# Comments on the Thompson spectrum behind a planar barrier

**The statement under comment.** Atoms set in motion by a collision cascade reach the surface from inside with kinetic energy $E_i$, at an angle $\theta_i$ to the outward normal. They leave with kinetic energy $E$ at an angle $\theta$ to the same normal. With a surface barrier $U>0$,

$$\frac{d^2Y}{dE\,d\Omega}=C\,\frac{E\cos\theta}{(E+U)^{3-2m}},\qquad E_{\text{peak}}=\frac{U}{2-2m}.$$

Here $Y$ is the number of sputtered atoms per incident ion, and $C$ does not depend on $E$ or $\theta$.

**Premises.**

1. Just below the surface, the flux of outward-moving atoms is isotropic over the hemisphere $0\le\theta_i<\pi/2$. Divided by the ion flux onto the surface, it is $\psi(E_i)=C\,E_i^{-(2-2m)}$ per unit energy and solid angle for $U<E_i<E_c$, and zero above the cutoff $E_c$. The exponent parameter obeys $0\le m<1/2$.
2. The atoms move classically. Their potential energy rises by $U$ across the surface and depends on depth alone.
3. No collision takes place within the barrier, and each atom that crosses it is counted once.

## Comment 1, on "isotropic flux"

The flux $\psi$ counts atoms per unit area *perpendicular to their motion*. The yield counts atoms per unit area *of the surface*. A surface element of area $S$ presents the area $S\cos\theta_i$ to atoms arriving at $\theta_i$, so the number that arrives at the barrier per incident ion is

$$d^2N=\psi(E_i)\cos\theta_i\,dE_i\,d\Omega_i .$$

An isotropic flux therefore gives a cosine-weighted current through the surface. This factor is needed in Comment 3.

## Comment 2, on "refracted"

The force in the barrier is normal to the surface, so the momentum parallel to the surface is conserved as a vector. The azimuth $\varphi$ is then unchanged, and the magnitudes satisfy $\sqrt{2ME_i}\,\sin\theta_i=\sqrt{2ME}\,\sin\theta$ for an atom of mass $M$. Together with energy conservation,

$$E_i=E+U,\qquad \sin^2\theta_i=\frac{E}{E+U}\,\sin^2\theta .$$

Subtracting the parallel part of the energy from both sides of the energy balance gives

$$E\cos^2\theta=E_i\cos^2\theta_i-U .$$

An atom escapes if $E_i\cos^2\theta_i>U$; with less normal energy it turns back. Conversely, each outside pair with $E>0$ and $0\le\theta<\pi/2$ has one inside pair, and that pair meets the escape condition. The map between escaping atoms inside and emitted atoms outside is thus one-to-one, and classical motion adds no further transmission factor.

## Comment 3, on the change of variables

At fixed $\theta$, the inside angle changes with $E$. One might therefore expect an extra term when $dE_i\,d\Omega_i$ is converted. To see that none appears, use $u=\sin^2\theta$ and $u_i=\sin^2\theta_i$. Since $du_i=2\sin\theta_i\cos\theta_i\,d\theta_i$,

$$\cos\theta_i\,d\Omega_i=\tfrac12\,du_i\,d\varphi,\qquad \cos\theta\,d\Omega=\tfrac12\,du\,d\varphi .$$

The map is $E_i=E+U$, $u_i=Eu/(E+U)$, with the Jacobian determinant

$$\frac{\partial(E_i,u_i)}{\partial(E,u)}=
\begin{vmatrix}1&0\\[2pt] \dfrac{Uu}{(E+U)^2}&\dfrac{E}{E+U}\end{vmatrix}=\frac{E}{E+U}.$$

The lower left entry is the feared dependence of the inside angle on energy. It is multiplied by zero, because $E_i$ does not depend on $u$. Hence

$$\cos\theta_i\,dE_i\,d\Omega_i=\frac{E}{E+U}\cos\theta\,dE\,d\Omega .$$

Multiplication by $\psi(E+U)=C(E+U)^{-(2-2m)}$ gives

$$\frac{d^2Y}{dE\,d\Omega}=C\,\frac{E\cos\theta}{(E+U)^{3-2m}},\qquad 0<E<E_c-U .$$

Of the exponent $3-2m$, the part $2-2m$ comes from the cascade and the remaining 1 from refraction. The factor $E$ in the numerator also comes from refraction.

## Comment 4, on a cosine that goes missing

Suppose the factor $\cos\theta_i$ of Comment 1 were left out. The result would then have to be divided by

$$\cos\theta_i=\sqrt{1-\frac{E\sin^2\theta}{E+U}}=\sqrt{\frac{U+E\cos^2\theta}{E+U}},$$

and the faulty spectrum would be

$$C\,\frac{E\cos\theta}{(E+U)^{5/2-2m}\sqrt{U+E\cos^2\theta}} .$$

At $\theta=0$ this coincides with the correct spectrum, so a check at normal emission does not reveal the mistake. At oblique emission the two differ, and the faulty form no longer separates into a function of energy times a function of angle.

## Comment 5, on the peak

At fixed $\theta$, differentiate the energy factor:

$$\frac{d}{dE}\,\frac{E}{(E+U)^{3-2m}}=\frac{(E+U)-(3-2m)E}{(E+U)^{4-2m}}=\frac{U-(2-2m)E}{(E+U)^{4-2m}} .$$

The derivative is positive below $E=U/(2-2m)$ and negative above it. This energy is therefore the single maximum, provided it lies below $E_c-U$. It is the same for every $\theta<\pi/2$, because the angle enters through a separate factor. For $m=0$ it equals $U/2$.

The inside energy at the peak is $E_{\text{peak}}+U=U(3-2m)/(2-2m)$. The refraction law then becomes

$$\sin\theta_i=\frac{\sin\theta}{\sqrt{3-2m}}\qquad\text{at }E=E_{\text{peak}} .$$

## Comment 6, on "peak" per unit of what

The maximum just found belongs to the yield per unit *energy*. With $E=Mv^2/2$ one has $dE=Mv\,dv$, so the yield per unit *speed* is proportional to $E^{3/2}/(E+U)^{3-2m}$. Setting its logarithmic derivative to zero gives

$$\frac{3}{2E}=\frac{3-2m}{E+U}\quad\Longrightarrow\quad E=\frac{3U}{3-4m} .$$

A speed spectrum thus has its maximum at a higher kinetic energy than the energy spectrum of the same atoms.

## Comment 7, on the fraction below a given energy

Integration over the outside hemisphere uses $\int\cos\theta\,d\Omega=\pi$ and gives $dY/dE=\pi C\,E/(E+U)^{3-2m}$. Put $s=1-2m>0$ and write $E'=(E'+U)-U$ in the numerator:

$$\int_0^E\frac{E'\,dE'}{(E'+U)^{s+2}}
=\frac{U^{-s}-(E+U)^{-s}}{s}-U\,\frac{U^{-s-1}-(E+U)^{-s-1}}{s+1} .$$

Multiplied by $s(s+1)U^s$, and with $w=U/(E+U)$, this becomes

$$G(E)=1-(s+1)\,w^{s}+s\,w^{s+1} .$$

Since $G\to1$ as $E\to\infty$, $G(E)$ is the emitted fraction below $E$ for a spectrum without cutoff. With the cutoff, the fraction is $G(E)/G(E_c-U)$. At the peak, $w=(2-2m)/(3-2m)$, so $G(E_{\text{peak}})$ depends on $m$ alone.

## Comment 8, with numbers for Si under Ar⁺

Take Ar⁺ ions of energy $E_0=$ 3 keV, with atomic masses $M_1=$ 39.95 amu for Ar and $M_2=$ 28.09 amu for Si. The model has an assumed barrier $U=$ 4.7 eV and an assumed exponent parameter $m=$ 0.2. As its cutoff, it takes the largest energy that an ion can transfer to a resting Si atom in one elastic collision. That collision is head-on and leaves the ion with the fraction $(M_1-M_2)^2/(M_1+M_2)^2$ of its energy, so

$$E_c=\frac{4M_1M_2}{(M_1+M_2)^2}\,E_0 ,$$

which is 2.91 keV. The results of the model are:

| Quantity | Value |
|---|---|
| Peak of the energy spectrum, $U/(2-2m)$ | 2.94 eV |
| Inside energy of the atoms at this peak | 7.64 eV |
| Inside angle at this peak for emission at 45° | 26.0° |
| Kinetic energy at the peak of the speed spectrum | 6.41 eV |
| Fraction emitted below $E_{\text{peak}}$, with cutoff | 8.31 % |
| The same fraction without cutoff | 8.03 % |

The peak lies below $E_c-U$, as Comment 5 requires. The ion energy enters the normalised spectrum through the cutoff alone, so the peak energy of 2.94 eV is set by $U$ and $m$.

The yield per unit speed peaks at a higher kinetic energy than the yield per unit energy, at 6.41 eV instead of 2.94 eV, and it falls off more slowly beyond its peak. Both are plotted against the outside energy $E$ at a fixed emission angle, for $U=$ 4.7 eV and $m=$ 0.2, each divided by its own maximum.

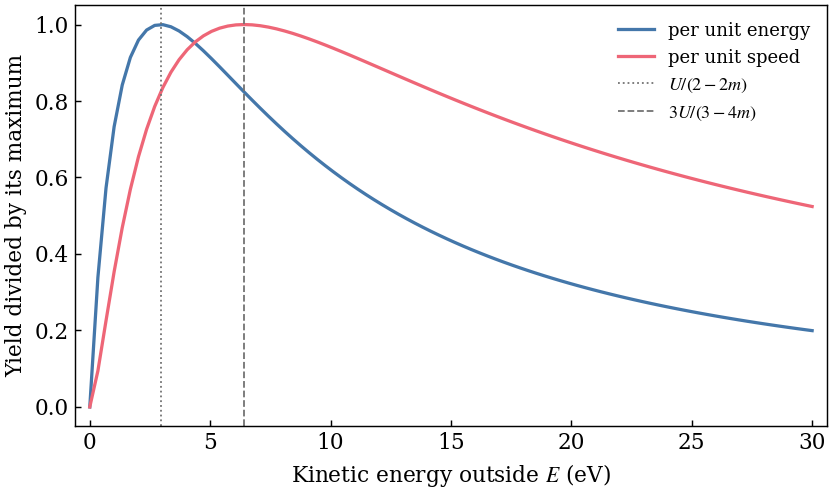

